\section*{Relative entropy, sample size and direction: a three-configuration oxide defect}

I want to know how many draws it takes to reweight a machine-learned potential $U_0$ to a hybrid-functional energy $U_1$, and which of the two I should sample. My test case is a model defect atom in a gate oxide, with three configurations: one site $a$ and two equivalent sites $b$.

\subsection*{General statement}

Let $p_0$ and $p_1$ be the Boltzmann distributions at the same temperature, nonzero on the same configurations. With $\beta=1/kT$, $\Delta U=U_1-U_0$ and $\Delta A=A_1-A_0$,
\begin{equation}
e^{-\beta\Delta A}=\langle e^{-\beta\Delta U}\rangle_0,\qquad
\rho\equiv\frac{p_1}{p_0}=e^{-\beta(\Delta U-\Delta A)} .
\end{equation}
Averaging $\ln\rho$ over $p_1$ gives the relative entropy
\begin{equation}
L_{0}\equiv \mathrm{KL}(p_1\|p_0)=\beta\left(\Delta A-\langle\Delta U\rangle_1\right).
\end{equation}
The subscript on $L$ names the sampled state. A set $S$ of configurations contributes the fraction $p_1(S)$ of the exponential average, so I need draws from where $p_1$ has its weight. Take $S$ to be the set with $|\ln\rho-L_0|\le s$. Since $p_0=p_1/\rho$,
\begin{equation}
L_0-s-\ln p_1(S)\;\le\;\ln\frac{1}{p_0(S)}\;\le\;L_0+s-\ln p_1(S).
\end{equation}
I expect one hit in $S$ after $n=1/p_0(S)$ independent draws. If a small $s$ already gives $p_1(S)$ close to 1, this onset lies at $\ln n\approx L_0$. For sampling state 1, the labels swap and $L_1\equiv\mathrm{KL}(p_0\|p_1)=\beta(\langle\Delta U\rangle_0-\Delta A)$. Under the same condition in both directions, I sample the state with the smaller $L$.

Now suppose the draws miss everything below some $u_*$ but average the rest perfectly. Let $W_i$ be the weight of $p_i$ at $\Delta U<u_*$. The restricted average is $e^{-\beta\Delta A}(1-W_1)/(1-W_0)$, so the error in $\Delta A$ is
\begin{equation}
-kT\ln\frac{1-W_1}{1-W_0}\;\approx\;-kT\ln(1-W_1)\quad\text{for } W_0\to0 .
\end{equation}

\subsection*{Model in closed form}

I set both energies of $b$ to zero and give $a$ the energy $\varepsilon_i$ under $U_i$. Then
\begin{equation}
q_i\equiv p_i(a)=\frac{e^{-\beta\varepsilon_i}}{2+e^{-\beta\varepsilon_i}},\qquad
\Delta A=-kT\ln\frac{2+e^{-\beta\varepsilon_1}}{2+e^{-\beta\varepsilon_0}} .
\end{equation}
With $d=\varepsilon_0-\varepsilon_1>0$, $\Delta U$ is $-d$ on $a$ and zero on $b$, hence
\begin{equation}
L_0=\beta(\Delta A+q_1d),\qquad L_1=-\beta(\Delta A+q_0d).
\end{equation}
Sampling state 0, I wait for $a$; sampling state 1, I wait for $b$. One expected hit takes $n_0=1/q_0$ or $n_1=1/(1-q_1)$ draws:
\begin{align}
\ln n_0&=L_0+(1-q_1)\beta d-\ln q_1,\\
\ln n_1&=L_1+q_0\beta d-\ln(1-q_0).
\end{align}
The first line is the upper bound above with $S=\{a\}$ and $s=(1-q_1)\beta d$. Its corrections vanish as $\varepsilon_1\to-\infty$ at fixed $\varepsilon_0$, and then $\ln n_0=L_0$.

\subsection*{Numbers}

I take $T=600$ K and assumed energies $\varepsilon_0=0.30$ eV and $\varepsilon_1=-0.20$ eV. This gives $q_0=0.00151$, $q_1=0.960$ and $\Delta A=-166$ meV. The last two rows are for $n=200$ independent draws; the mean error is the binomial average over the number of hits.

\begin{center}
\begin{tabular}{lcc}
 & sample 0 & sample 1\\
\hline
relative entropy $L$ & 6.07 & 3.20\\
$\ln n$ for one expected hit & 6.50 & 3.22\\
chance of no hit (\%) & 73.9 & 0.0278\\
mean error in $\Delta A$ (meV) & 106 & −3.55
\end{tabular}
\end{center}

So I sample state 1, the hybrid functional, and reweight back. One hit marks the onset, not precision: sampling state 0, the relative variance of the exponential average is
\begin{equation}
\frac{(q_1-q_0)^2}{n\,q_0(1-q_0)},
\end{equation}
which at $n=n_0$ still leaves a relative standard deviation of 0.959.

If a run in state 0 never hits $a$, it returns $\Delta A=0$, an error of 166 meV. The tail formula gives the same value with $W_i=q_i$; dropping $W_0$ raises it by 0.0780 meV.

\subsection*{Is the broader state the one to sample?}

I measure breadth by the entropy $-\sum p\ln p$. Over the three configurations it is 0.703 for state 0 and 0.196 for state 1, so state 0 is broader, yet it is the costlier one to sample. If I lump the two $b$ sites under one label, the entropies become 0.0113 and 0.168 and their order flips. Both relative entropies stay put, because $\rho$ is equal on the two $b$ sites. Breadth alone therefore does not fix the direction; comparing $L_0$ with $L_1$ does so here.

At what $\varepsilon_1$ does the cheaper direction change? I plot both relative entropies and the logarithms of the draws for one expected hit against $\varepsilon_1$, with $T=600$ K and $\varepsilon_0=0.30$ eV held fixed. Both pairs cross at $\varepsilon_1=-0.372$ eV, below which state 0 becomes the one to sample; toward $\varepsilon_1=0$, $L_0$ falls far below $\ln n_0$, while $L_1$ stays close to $\ln n_1$ throughout.

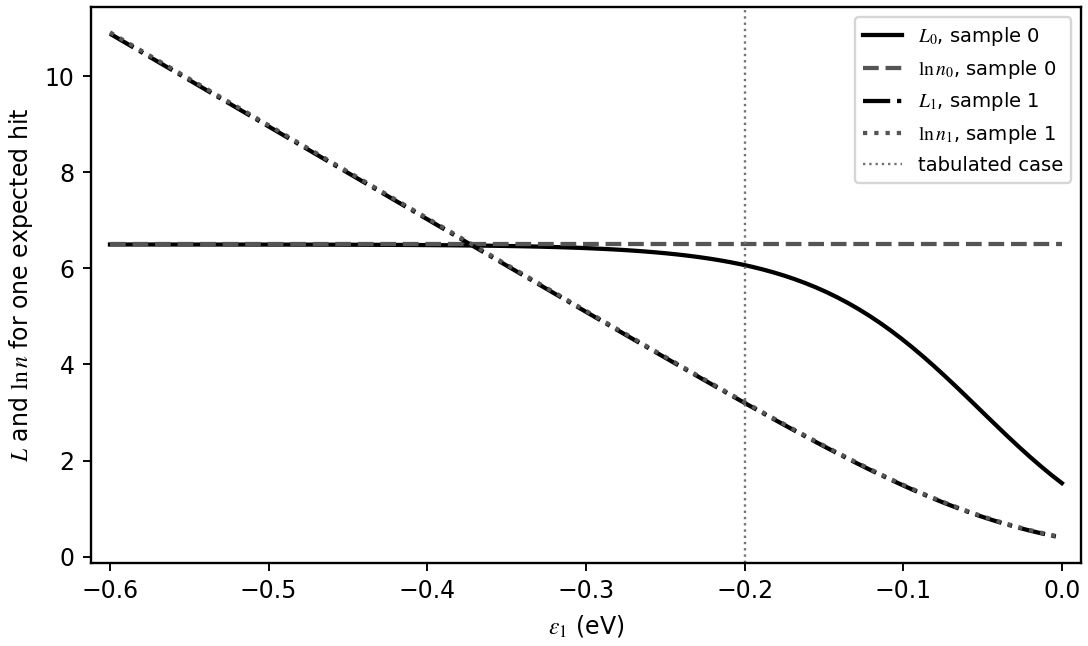

